The isothermal base in the step response of a die

A die of thickness L and area A is heated uniformly on its top face from time t = 0 and stands on a cold plate. Its thermal impedance Z(t) is the rise of the top-face temperature above the plate, divided by the heating power. If the bottom face of the die is held at the plate temperature,

Z₀(t) = (L/(kA)) [1 − (8/π²) Σ exp(−n² t/τ₁)/n²], n = 1, 3, 5, …, with τ₁ = 4L²/(π²α). (1)

Here k is the conductivity, C the heat capacity per volume and α = k/C the diffusivity, all constant. The assumption examined here is the isothermal bottom face. It is replaced by a joint of finite thermal resistance between die and plate.

Where the assumption enters

Let y run downwards from the top face, let θ(y, t) be the temperature above that of the plate surface, and let q be the heating power per area. The side faces are insulated, so the flow is one-dimensional:

C ∂θ/∂t = k ∂²θ/∂y², θ(y, 0) = 0, −k ∂θ/∂y = q at y = 0. (2)

One more condition is needed, at y = L. Equation (1) follows from θ(L, t) = 0. This condition acts twice. It fixes the steady rise of the top face above the plate at qL/k, and it selects the modes cos(nπy/(2L)) with odd n, whose decay rates are α(nπ/(2L))². The slowest of these rates is 1/τ₁.

Now let the joint have resistance r for unit area and no heat capacity, and let the plate surface stay at constant temperature. The heat leaving the die crosses the joint, so

−k ∂θ/∂y = θ/r at y = L. (3)

The ratio of the joint resistance to the die resistance is the dimensionless parameter

ε = kr/L. (4)

At ε = 0 the isothermal condition returns.

The response with a joint

The steady solution of (2) and (3) is θₛ(y) = (qL/k)(1 + ε − y/L). Write θ = θₛ − v. The transient v starts from v(y, 0) = θₛ(y), has zero flux at the top and obeys (3) at the bottom. Its modes are cos(μy/L), and inserting them into (3) gives

cot μ = εμ. (5)

For each odd n there is one positive root μₙ, which satisfies

μₙ + arctan(εμₙ) = nπ/2. (6)

The left side increases with μₙ, and the arctangent lies between 0 and π/2. Hence μₙ lies between (n − 1)π/2 and nπ/2.

The modes of this regular Sturm–Liouville problem are complete and orthogonal, so the amplitude of each mode is a ratio of two integrals. With u = y/L and the integrals taken from 0 to 1,

∫ (1 + ε − u) cos(μₙu) du = ε sin μₙ/μₙ + (1 − cos μₙ)/μₙ² = 1/μₙ².

The last step uses (5) in the form ε sin μₙ = cos μₙ/μₙ. The normalisation is

∫ cos²(μₙu) du = ½ [1 + sin μₙ cos μₙ/μₙ] = ½ [1 + ε/(1 + ε²μₙ²)],

where (5) gives sin μₙ cos μₙ/μₙ = ε sin²μₙ and sin²μₙ = 1/(1 + ε²μₙ²). At the top face every cosine equals 1, and therefore

Z(t) = (L/(kA)) [1 + ε − Σ bₙ exp(−μₙ² αt/L²)],
bₙ = 2 / {μₙ² [1 + ε/(1 + ε²μₙ²)]}. (7)

For ε = 0 the roots are μₙ = nπ/2 and the amplitudes are bₙ = 8/(π²n²), so (7) reduces to (1).

The first correction to the slowest time constant

For fixed n and small ε, arctan(εμₙ) = εμₙ + O(ε³). Equation (6) then gives

μₙ = (nπ/2)/(1 + ε) + O(ε³). (8)

The slowest time constant is τ = L²/(αμ₁²), so

τ = τ₁(1 + ε)² + O(ε³) = τ₁(1 + 2ε) + O(ε²). (9)

The relative shift of the time constant is, to first order, twice the relative shift ε of the steady resistance. In absolute terms the first correction is

Δτ = 2ετ₁ = (8/π²) r C L. (10)

The conductivity has cancelled. To first order, the added time is the joint resistance times the heat capacity of the die, both for unit area, times the factor 8/π².

Equation (6) also supplies a bound for any positive ε. Since arctan z < z for z > 0, it gives μ₁(1 + ε) > π/2, and hence τ < τ₁(1 + ε)².

The first correction to the whole response

From (7) and (8), the amplitudes to first order are bₙ = (8/(π²n²))(1 + ε). With s = t/τ₁, the exponentials become exp(−n²s)(1 + 2εn²s). Collecting the terms linear in ε gives

ΔZ(t) = (r/A) B(s),
B(s) = 1 − (8/π²) Σ (1/n² + 2s) exp(−n²s), n = 1, 3, 5, …. (11)

Expanding term by term is allowed at any fixed t > 0. By the lower bound on μₙ, the derivative of the nth term with respect to ε is bounded by a polynomial in n times exp(−(n − 1)²s), uniformly for small ε. The sum of these bounds converges.

The function B measures how much of the joint resistance has entered the top-face temperature. It tends to 0 as s → 0 and to 1 as s → ∞. The joint therefore does not add a constant r/A to the impedance curve: its contribution has to develop with time.

Equations (8) and (11) have a common geometrical meaning. Condition (3) says that the tangent to the temperature profile at the bottom face, continued downwards, reaches zero at a depth kr below that face. To first order the joint thus acts as an extra thickness kr of die material on an isothermal base. Replacing L by L + kr in (1) multiplies the steady resistance by 1 + ε and the time constants by (1 + ε)², and its linear term in r is exactly (11).

Size for a die on a cold plate

Take a model of a SiC die with L = 350 µm. Its conductivity is assumed to be k = 300 W/(m K), its heat capacity per volume is assumed to be C = 2.2 × 10⁶ J/(m³ K), and the joint is assumed to have r = 0.1 mm² K/W. The results below belong to this model.

The die resistance for unit area is L/k = 1.17 mm² K/W, and the isothermal time constant is τ₁ = 364 µs. The joint gives ε = 0.0857 and is equivalent to an extra die thickness kr = 30 µm. The first correction to the time constant is

Δτ = 62.4 µs, or 17.1 % of τ₁.

The steady resistance rises by 8.57 %. Solving (5) numerically gives μ₁ = 1.4474 and τ = 429 µs, a total shift of 17.8 %. The first correction accounts for 96.4 % of this shift.

The next table lists the impedance for unit area, AZ, in mm² K/W. The column "first correction" is rB(s) from (11). The column "full change" is the difference between (7) and (1).

t/τ₁ | t (µs) | AZ₀ | first correction | full change
1/2 | 182 | 0.592 | 6.7 × 10⁻⁴ | 4.6 × 10⁻⁴
1 | 364 | 0.819 | 0.0105 | 0.00841
2 | 728 | 1.04 | 0.0452 | 0.0400
4 | 1460 | 1.15 | 0.0866 | 0.0829

At t = τ₁ the first correction is 1.29 % of the isothermal impedance, which is less than the steady shift of 8.57 %. A power pulse of this length therefore sees a smaller relative effect of the joint than steady heating does.

The contribution of the joint lags well behind the isothermal response of the die. The figure shows both against t/τ₁, each as a fraction of its own steady value, with the contribution of the joint given by the first correction B and by the full change at r = 0.1 mm² K/W, that is ε = 0.0857. The full change rises slightly later than the first correction, and both approach 1.

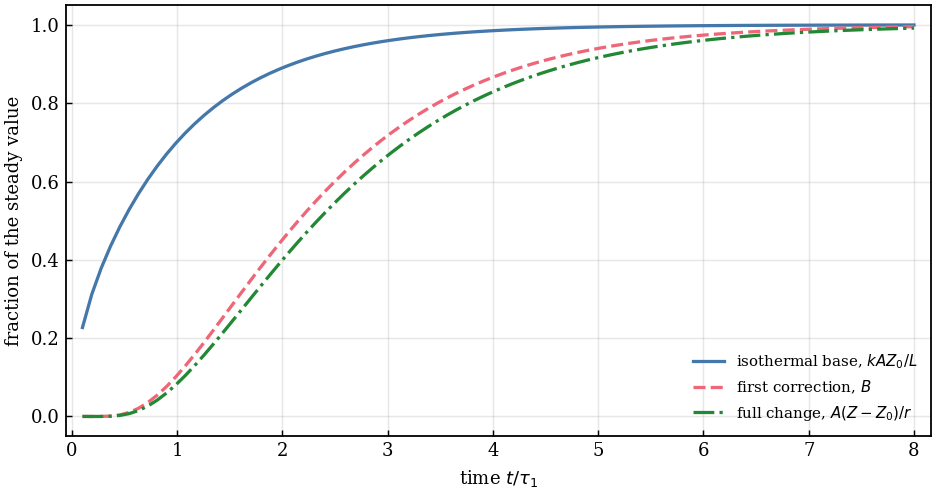

How the correction depends on the joint

The joint resistance is the parameter that measures the departure from an isothermal base. The next table varies its assumed value and keeps the other parameters of the die. It compares the first-order factor 1 + 2ε and the bound (1 + ε)² with the ratio τ/τ₁ from the numerical root of (5).

r (mm² K/W) | ε | 1 + 2ε | τ/τ₁ | (1 + ε)²
0.03 | 0.0257 | 1.051 | 1.052 | 1.052
0.1 | 0.0857 | 1.171 | 1.178 | 1.179
0.3 | 0.257 | 1.514 | 1.559 | 1.580
1 | 0.857 | 2.714 | 2.987 | 3.449

In each row the ratio lies between the first-order factor and the bound. In the last row the first-order factor falls short of the ratio by 9.12 %.

Equation (9) turns a tolerance on the time constant into a condition on the joint. If the first-order shift is to stay below a fraction f, then

r < fL/(2k). (12)

For f = 5 %, the model die requires r < 0.0292 mm² K/W.

The same shift affects a diffusivity inferred from the slowest decay. Inserting τ into the isothermal formula gives an apparent diffusivity

α_app = 4L²/(π²τ) = α τ₁/τ = α(1 − 2ε) + O(ε²).

For the model die with r = 0.1 mm² K/W, the numerical root gives α_app/α = 0.849. Reading the joint as part of the die material thus lowers the inferred diffusivity by 15.1 %, although the material parameters in the model have not changed.